\section*{The dissipative bounce in a cubic well}

\subsection*{Premises and conventions}

A coordinate $q$ of mass $M$ moves in the potential
\begin{equation}\label{eq:V}
V(q)=\frac{M\omega_0^2q^2}{2}\left(1-\frac{2q}{3q_b}\right),\qquad V_b=\frac{M\omega_0^2q_b^2}{6},
\end{equation}
with a metastable minimum at $q=0$ and a barrier of height $V_b$ at $q=q_b$. A bath at temperature $T$ exerts the friction force $-\eta\,dq/dt$, with $\eta=M\gamma$. Define
\begin{equation}\label{eq:defs}
a=\frac{\gamma}{2\omega_0},\qquad \Omega=\frac{\omega_0^2}{\gamma},\qquad P=\frac{\hbar}{k_BT},\qquad \nu_n=\frac{2\pi n}{P}.
\end{equation}
Paths in imaginary time $\tau$ have period $P$, and a dot means $d/d\tau$. We write $q(\tau)=\sum_n q_n\mathrm{e}^{i\nu_n\tau}$, with $n$ running over all integers; integrals over $\tau$ run from $-P/2$ to $P/2$. As $T\to0$, $Pq_n$ becomes $\tilde q(\nu)=\int q\,\mathrm{e}^{-i\nu\tau}d\tau$ and $P^{-1}\sum_n$ becomes $\int d\nu/2\pi$.

For thermal equilibrium in the well and $B\gg1$, the escape rate is taken in the semiclassical form
\begin{equation}\label{eq:rate}
\Gamma=A\,\mathrm{e}^{-B},\qquad B=S[\text{bounce}]/\hbar .
\end{equation}
The bounce is the nonconstant stationary path of the Euclidean action $S$ with one maximum per period, placed at $\tau=0$. We assume that it has no zero mode other than translation in $\tau$, so that it responds smoothly to small changes of the action. The problems determine $B$; changes of $\ln\Gamma$ are stated at fixed prefactor $A$.

\subsection*{Problem 1. The influence action}

The bath consists of oscillators with Euclidean Lagrangian and Ohmic spectral density
\begin{equation}\label{eq:bath}
L_{\rm bath}=\sum_j\frac{m_j}{2}\left[\dot x_j^2+\omega_j^2\Bigl(x_j-\frac{c_jq}{m_j\omega_j^2}\Bigr)^2\right],\qquad
J(\omega)=\frac{\pi}{2}\sum_j\frac{c_j^2}{m_j\omega_j}\,\delta(\omega-\omega_j)=\eta\omega .
\end{equation}
Integrate out the bath and write the action in terms of $u=q/q_b$.

\paragraph{Solution.}
The integral over the periodic paths $x_j$ is Gaussian. Its determinant does not depend on $q$, so the influence action is the minimum of the bath action at given $q$. Put $y=c_jq_n/(m_j\omega_j^2)$. The Fourier component $x$ of oscillator $j$ at frequency $\nu_n$ contributes
\begin{equation}
\frac{Pm_j}{2}\left(\nu_n^2|x|^2+\omega_j^2|x-y|^2\right).
\end{equation}
The minimum lies at $x=\omega_j^2y/(\nu_n^2+\omega_j^2)$ and equals $\frac12Pm_j\omega_j^2\nu_n^2|y|^2/(\nu_n^2+\omega_j^2)$. Summing over $j$ and $n$ gives
\begin{equation}\label{eq:Sd}
S_d=\frac P2\sum_n|q_n|^2\,\frac2\pi\int_0^\infty\frac{J(\omega)}{\omega}\frac{\nu_n^2}{\nu_n^2+\omega^2}\,d\omega
=\frac{\eta P}{2}\sum_n|\nu_n|\,|q_n|^2 .
\end{equation}
Add $\int(\frac12M\dot q^2+V)\,d\tau$ and use $M\omega_0^2q_b^2=6V_b$:
\begin{equation}\label{eq:S}
S=6V_b\left[\frac P2\sum_nD(\nu_n)|u_n|^2-\frac13\int u^3d\tau\right],\qquad
D(\nu)=1+\frac{|\nu|}{\Omega}+\frac{\nu^2}{\omega_0^2}.
\end{equation}

\subsection*{Problem 2. Properties of the stationary paths}

(a) Find the bounce equation and reduce $B$ to a single integral. (b) Show that friction raises $B$ at fixed $\omega_0$, $V_b$ and $T$. (c) Find the exponent of the constant path $u=1$, and the temperature $T_c$ at which its modes $n=\pm1$ become zero modes.

\paragraph{Solution.}
(a) Varying \eqref{eq:S} gives
\begin{equation}\label{eq:eom}
D(\nu_n)\,u_n=\sum_m u_m u_{n-m}.
\end{equation}
Multiply by $Pu_n^*$ and sum over $n$. By Parseval's theorem $P\sum_nD(\nu_n)|u_n|^2=\int u^3d\tau$. The bracket in \eqref{eq:S} is then $\frac16\int u^3d\tau$, and
\begin{equation}\label{eq:B}
B=\frac{V_b}{\hbar}\int u^3\,d\tau .
\end{equation}

(b) The action is stationary at the bounce, so a shift of the path does not contribute to its first-order change. The derivative of $B$ with respect to a parameter is therefore that of $S/\hbar$ at fixed path. With $1/\Omega=\gamma/\omega_0^2$,
\begin{equation}\label{eq:dBdg}
\frac{\partial B}{\partial\gamma}=\frac{3V_b}{\hbar\omega_0^2}\,P\sum_n|\nu_n|\,|u_n|^2 .
\end{equation}
This is positive for a nonconstant path: friction lowers the tunnelling factor $\mathrm{e}^{-B}$.

(c) The path $u=1$ solves \eqref{eq:eom}, and \eqref{eq:B} gives the Arrhenius exponent $V_b/k_BT$. A small deviation from it obeys $[D(\nu_n)-2]\,\delta u_n=0$. The condition $D(\nu_1)=2$ reads $\nu_1^2+\gamma\nu_1=\omega_0^2$, whose positive root gives
\begin{equation}\label{eq:Tc}
k_BT_c=\frac{\hbar\omega_0}{2\pi}\left(\sqrt{1+a^2}-a\right).
\end{equation}

\subsection*{Problem 3. Weak damping at zero temperature}

Find the undamped bounce at $T=0$, and then $B$ to first order in $a$.

\paragraph{Solution.}
For $\gamma=0$, equation \eqref{eq:eom} is $\ddot u=\omega_0^2(u-u^2)$. A path that vanishes as $|\tau|\to\infty$ has the first integral $\dot u^2=\omega_0^2(u^2-\frac23u^3)$, so
\begin{equation}\label{eq:sech}
u(\tau)=\frac{3}{2\cosh^2(\omega_0\tau/2)},\qquad
\tilde u(\nu)=\frac{6\pi\nu}{\omega_0^2\sinh(\pi\nu/\omega_0)} .
\end{equation}
The transform follows from $\int_{-\infty}^\infty\mathrm{e}^{-ikx}\cosh^{-2}x\,dx=\pi k/\sinh(\pi k/2)$. With $\int_{-\infty}^\infty\cosh^{-6}x\,dx=16/15$, equation \eqref{eq:B} gives the undamped exponent
\begin{equation}\label{eq:B0}
B_0=\frac{V_b}{\hbar}\cdot\frac{27}{8}\cdot\frac{2}{\omega_0}\cdot\frac{16}{15}=\frac{36V_b}{5\hbar\omega_0}.
\end{equation}
The first-order change is $\gamma$ times \eqref{eq:dBdg}, evaluated on \eqref{eq:sech}. The sum becomes
\begin{equation}
\int_{-\infty}^\infty\frac{d\nu}{2\pi}\,|\nu|\,\tilde u^2=\frac{36}{\pi^3}\int_0^\infty\frac{x^3\,dx}{\sinh^2x}=\frac{54\,\zeta(3)}{\pi^3}.
\end{equation}
Here the series $\sinh^{-2}x=4\sum_{m\ge1}m\,\mathrm{e}^{-2mx}$, integrated term by term, gives $\frac32\zeta(3)$ for the last integral. Multiply by $3\gamma V_b/(\hbar\omega_0^2)=\frac56aB_0$. To first order in $a$,
\begin{equation}\label{eq:weak}
B=\frac{36V_b}{5\hbar\omega_0}\left[1+\frac{45\,\zeta(3)}{\pi^3}\,a\right],\qquad \frac{45\,\zeta(3)}{\pi^3}=1.745.
\end{equation}

\subsection*{Problem 4. Strong damping at finite temperature}

Let $a\to\infty$ at fixed $\Omega$ and $V_b$. Solve \eqref{eq:eom} with the ansatz $u_n=u_0\mathrm{e}^{-b|n|}$, $b>0$. Find $B(T)$ and the shape of the bounce at $T=0$.

\paragraph{Solution.}
Introduce
\begin{equation}\label{eq:T0}
T_0=\frac{\hbar\Omega}{2\pi k_B}=\frac{\hbar\omega_0^2}{2\pi k_B\gamma},\qquad \theta=\frac{T}{T_0},\qquad \mu=\frac{\Omega^2}{\omega_0^2}=\frac{1}{4a^2}.
\end{equation}
Then $\nu_n=n\theta\Omega$, $P\theta=2\pi/\Omega$ and $D(\nu_n)=1+\theta|n|+\mu\theta^2n^2$. In the limit, $\mu\to0$ removes the inertial term, and \eqref{eq:Tc} gives $T_c\to T_0$.

In the convolution, the $|n|+1$ terms with $m$ from $0$ to $n$ are equal, and the remaining terms form two geometric series:
\begin{equation}
\sum_m\mathrm{e}^{-b|m|-b|n-m|}=\mathrm{e}^{-b|n|}\left(|n|+1+\frac{2}{\mathrm{e}^{2b}-1}\right)=\mathrm{e}^{-b|n|}\left(|n|+\coth b\right).
\end{equation}
Equation \eqref{eq:eom} becomes $1+\theta|n|=u_0(|n|+\coth b)$. It holds for all $n$ if $u_0=\theta$ and $\tanh b=\theta$, which requires $T<T_0$. Summing the Fourier series,
\begin{equation}\label{eq:path}
u(\tau)=\frac{\theta\sinh b}{\cosh b-\cos\nu_1\tau}=\frac{\theta^2}{1-\sqrt{1-\theta^2}\,\cos(\theta\Omega\tau)} .
\end{equation}
For $\theta\to0$ at fixed $\tau$ the denominator is $\frac12\theta^2(1+\Omega^2\tau^2)$ to leading order, and the bounce is the Lorentzian
\begin{equation}\label{eq:lor}
u(\tau)=\frac{2}{1+\Omega^2\tau^2}.
\end{equation}

The exponent follows from $\int u^3d\tau=P\sum_n(1+\theta|n|)u_n^2$ and the sums
\begin{equation}\label{eq:sums}
\sum_n\mathrm{e}^{-2b|n|}=\coth b=\frac1\theta,\qquad
\sum_n|n|\,\mathrm{e}^{-2b|n|}=\frac{1}{2\sinh^2b}=\frac{1-\theta^2}{2\theta^2}.
\end{equation}
They give $\int u^3d\tau=\frac12P\theta(3-\theta^2)=\pi(3-\theta^2)/\Omega$. Hence, for $T<T_0$,
\begin{equation}\label{eq:strong}
B=B_\infty\left[1-\frac13\Bigl(\frac{T}{T_0}\Bigr)^2\right],\qquad B_\infty=\frac{3\pi\gamma V_b}{\hbar\omega_0^2}.
\end{equation}
The Arrhenius exponent is $V_b/k_BT=2B_\infty/(3\theta)$. It exceeds \eqref{eq:strong} by $B_\infty(1-\theta)^2(2+\theta)/(3\theta)$. The two exponents thus meet with equal value and slope at $T_0$, where \eqref{eq:path} merges with $u=1$.

\subsection*{Problem 5. The inertial correction}

Find the correction to \eqref{eq:strong} to first order in $\mu$ at fixed $\theta<1$.

\paragraph{Solution.}
By the argument of Problem 2(b), the correction is the inertial term of \eqref{eq:S} evaluated on \eqref{eq:path}. Differentiating the second sum in \eqref{eq:sums} with respect to $b$ gives
\begin{equation}
\sum_nn^2\mathrm{e}^{-2b|n|}=\frac{\cosh b}{2\sinh^3b}=\frac{1-\theta^2}{2\theta^3}.
\end{equation}
Therefore
\begin{equation}\label{eq:inertia}
\delta B=\frac{3V_bP}{\hbar}\,\mu\,\theta^4\sum_nn^2\mathrm{e}^{-2b|n|}=\mu B_\infty(1-\theta^2).
\end{equation}
Since $1-\theta^2\le1-\theta^2/3$, this term is at most the fraction $\mu$ of \eqref{eq:strong}.

\subsection*{Problem 6. The Ohmic $T^2$ law}

For any fixed $a>0$, express the leading change of $B$ as $T\to0$ through the area $\int q\,d\tau$ of the zero-temperature bounce. Evaluate it for strong and for weak damping.

\paragraph{Solution.}
Write \eqref{eq:Sd} as $S_d=\frac12\iint q(\tau)K_P(\tau-\tau')q(\tau')\,d\tau\,d\tau'$. With a convergence factor in which $\sigma\to0^+$,
\begin{equation}
K_P(\tau)=\frac{\eta}{P}\sum_n|\nu_n|\,\mathrm{e}^{i\nu_n\tau-\sigma|\nu_n|}
=\frac{\pi\eta}{P^2}\,\mathrm{Re}\,\frac{1}{\sinh^2[\pi(\sigma+i\tau)/P]} .
\end{equation}
The expansion $\sinh^{-2}z=z^{-2}-\frac13+O(z^2)$ gives, for $|\tau|\ll P$,
\begin{equation}\label{eq:kernel}
K_P(\tau)=K_\infty(\tau)-\frac{\pi\eta}{3P^2}+O\!\left(\frac{\tau^2}{P^4}\right),
\end{equation}
where the zero-temperature kernel is $K_\infty(\tau)=-\eta/(\pi\tau^2)$ for $\tau\ne0$.

Far from the centre of the zero-temperature bounce, the restoring force $M\omega_0^2q$ balances the kernel term, so
\begin{equation}
q(\tau)\simeq\frac{1}{\pi\Omega\tau^2}\int q\,d\tau' .
\end{equation}
With this tail, cutting the path at $|\tau|=P/2$ changes the action by $O(P^{-3})$, and so does the remainder in \eqref{eq:kernel}. The readjustment of the path is of second order in a force of order $P^{-2}$ that acts over a time $P$, so it too contributes $O(P^{-3})$. At order $P^{-2}$ there remains the constant in \eqref{eq:kernel}, which changes the action by $-\pi\eta(\int q\,d\tau)^2/(6P^2)$. To order $T^2$, and at fixed $A$,
\begin{equation}\label{eq:law}
\Delta\ln\Gamma=B(0)-B(T)=\frac{\pi\eta}{6\hbar}\Bigl(\frac{k_BT}{\hbar}\Bigr)^2\left(\int_{-\infty}^\infty q\,d\tau\right)^2 .
\end{equation}

For strong damping, the Lorentzian \eqref{eq:lor} has area $2\pi q_b/\Omega$. With $\eta q_b^2=6V_b/\Omega$, equation \eqref{eq:law} gives $\pi V_b\theta^2/(\hbar\Omega)=B_\infty\theta^2/3$. This is the whole temperature dependence of \eqref{eq:strong}.

For weak damping, the path \eqref{eq:sech} has area $6q_b/\omega_0$. To first order in $a$, the $T^2$ term is then
\begin{equation}
B(0)-B(T)=10\pi a\,B_0\Bigl(\frac{k_BT}{\hbar\omega_0}\Bigr)^2 .
\end{equation}

\subsection*{Problem 7. A shunted Josephson junction}

A junction has an AuCu shunt, modelled as a frequency-independent resistance $R=10$~ohm at the bath temperature. For this model junction assume a critical current $I_c=30$~$\mu$A, a capacitance $C=20$~fF and a bias $I=(1-\epsilon)I_c$ with $\epsilon=0.02$. Truncate the potential at third order about its inflection point. Find the exponent between 20 and 200~mK, and compare it with the undamped and the Arrhenius exponents.

\paragraph{Solution.}
Let $e$ be the elementary charge and $\varphi$ the phase difference. The Josephson relations and current conservation give
\begin{equation}
\frac{\hbar C}{2e}\frac{d^2\varphi}{dt^2}+\frac{\hbar}{2eR}\frac{d\varphi}{dt}+I_c\sin\varphi=I .
\end{equation}
Multiplication by $\hbar/2e$ turns this into damped motion in the potential $U=-E_J[\cos\varphi+(1-\epsilon)\varphi]$, with
\begin{equation}
M=\Bigl(\frac{\hbar}{2e}\Bigr)^2C,\qquad \eta=\Bigl(\frac{\hbar}{2e}\Bigr)^2\frac1R,\qquad \gamma=\frac1{RC},\qquad E_J=\frac{\hbar I_c}{2e}.
\end{equation}
Put $\varphi=\pi/2+x$. To third order $U=E_J(\epsilon x-x^3/6)$ plus a constant, with a minimum at $x=-\sqrt{2\epsilon}$. Measured from that minimum, with $q=x+\sqrt{2\epsilon}$, the potential is $E_J(\sqrt{2\epsilon}\,q^2/2-q^3/6)$. Comparison with \eqref{eq:V} gives
\begin{equation}
M\omega_0^2=E_J\sqrt{2\epsilon},\qquad q_b=2\sqrt{2\epsilon},\qquad V_b=\tfrac23E_J(2\epsilon)^{3/2},\qquad \Omega=\frac{2eI_cR}{\hbar}\sqrt{2\epsilon}.
\end{equation}
With $R_Q=2\pi\hbar/(4e^2)=6453$~ohm, equations \eqref{eq:T0} and \eqref{eq:strong} become
\begin{equation}\label{eq:junction}
k_BT_0=\frac{eI_cR\sqrt{2\epsilon}}{\pi},\qquad
B=\frac{R_Q}{R}\left[2\epsilon-\frac{\pi^2}{3}\Bigl(\frac{k_BT}{eI_cR}\Bigr)^2\right].
\end{equation}
The capacitance has dropped out of this strong-damping form. Its thermal term is independent of the bias, because the area in \eqref{eq:law} is $2\pi q_b/\Omega=2\pi\hbar/(eI_cR)$.

The model has $V_b/k_B=3.81$~K, $\omega_0=0.955$~ps$^{-1}$ and $\gamma=5$~ps$^{-1}$. Thus $a=2.62$ and $\mu=0.0365$, and we use \eqref{eq:junction} with the first-order correction \eqref{eq:inertia}. The scales are $B_\infty=25.8$, $T_0=222$~mK and, from \eqref{eq:Tc}, $T_c=214$~mK. The whole temperature range lies below $T_c$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (mK) & $\theta$ & $B$ from \eqref{eq:junction} & $\delta B$ & $B+\delta B$ & $V_b/k_BT$\\
\hline
20 & 0.090 & 25.74 & 0.93 & 26.68 & 190.70\\
50 & 0.226 & 25.37 & 0.89 & 26.27 & 76.28\\
100 & 0.451 & 24.06 & 0.75 & 24.81 & 38.14\\
150 & 0.677 & 21.87 & 0.51 & 22.38 & 25.43\\
200 & 0.902 & 18.81 & 0.17 & 18.98 & 19.07\\
\hline
\end{tabular}
\end{center}

At $T=0$ the same well without friction has $B_0=3.77$ by \eqref{eq:B0}. The shunt raises this to $B_\infty(1+\mu)=26.8$, that is, by the factor $\frac56\pi a(1+\mu)=7.1$.

In each row the bounce exponent is smaller than the Arrhenius exponent, and at 200~mK the two differ by less than one per cent. At 20~mK the exponent lies 0.078 below its zero-temperature value. Warming the model junction from 20 to 200~mK lowers it by a further 7.7, linearly in $T^2$, which raises $\mathrm{e}^{-B}$ by 3.3 decades.

The bounce exponent $B+\delta B$ is compared in the figure with the Arrhenius exponent $V_b/k_BT$ and the undamped zero-temperature value $B_0$, on a logarithmic scale, for the model junction with $R=10$~ohm and $\epsilon=0.02$. On cooling, the Arrhenius exponent grows as $1/T$, while the bounce exponent levels off near 26.8, far above $B_0=3.77$. On warming, the two curves meet as $T$ approaches $T_c=214$~mK at the right edge.

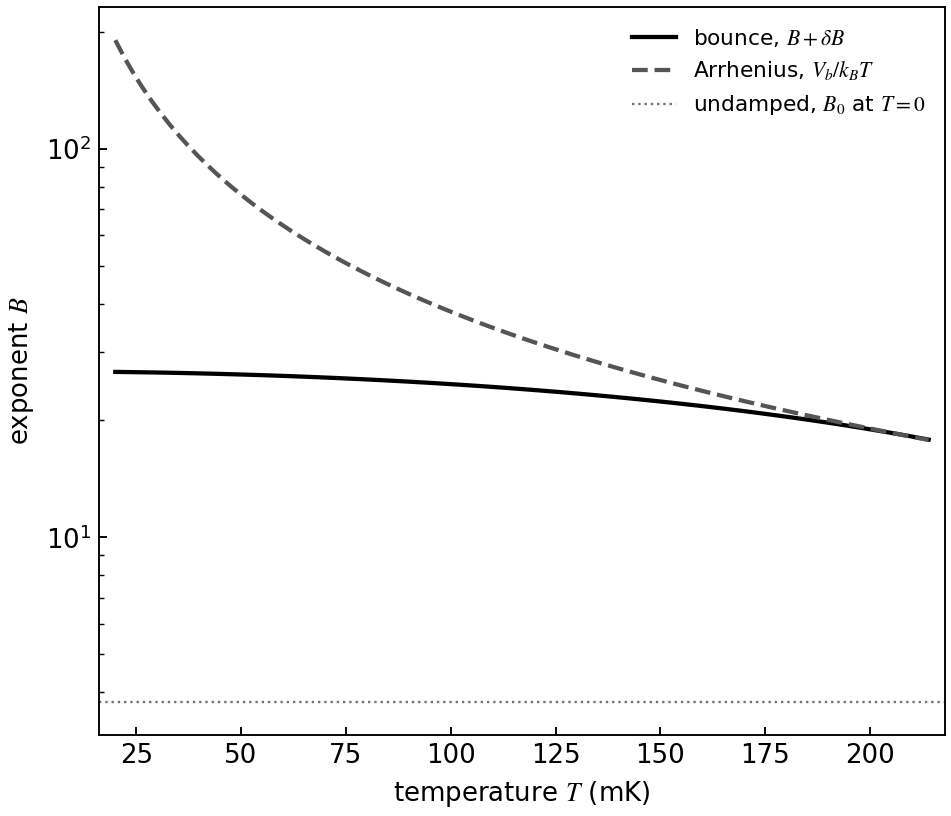

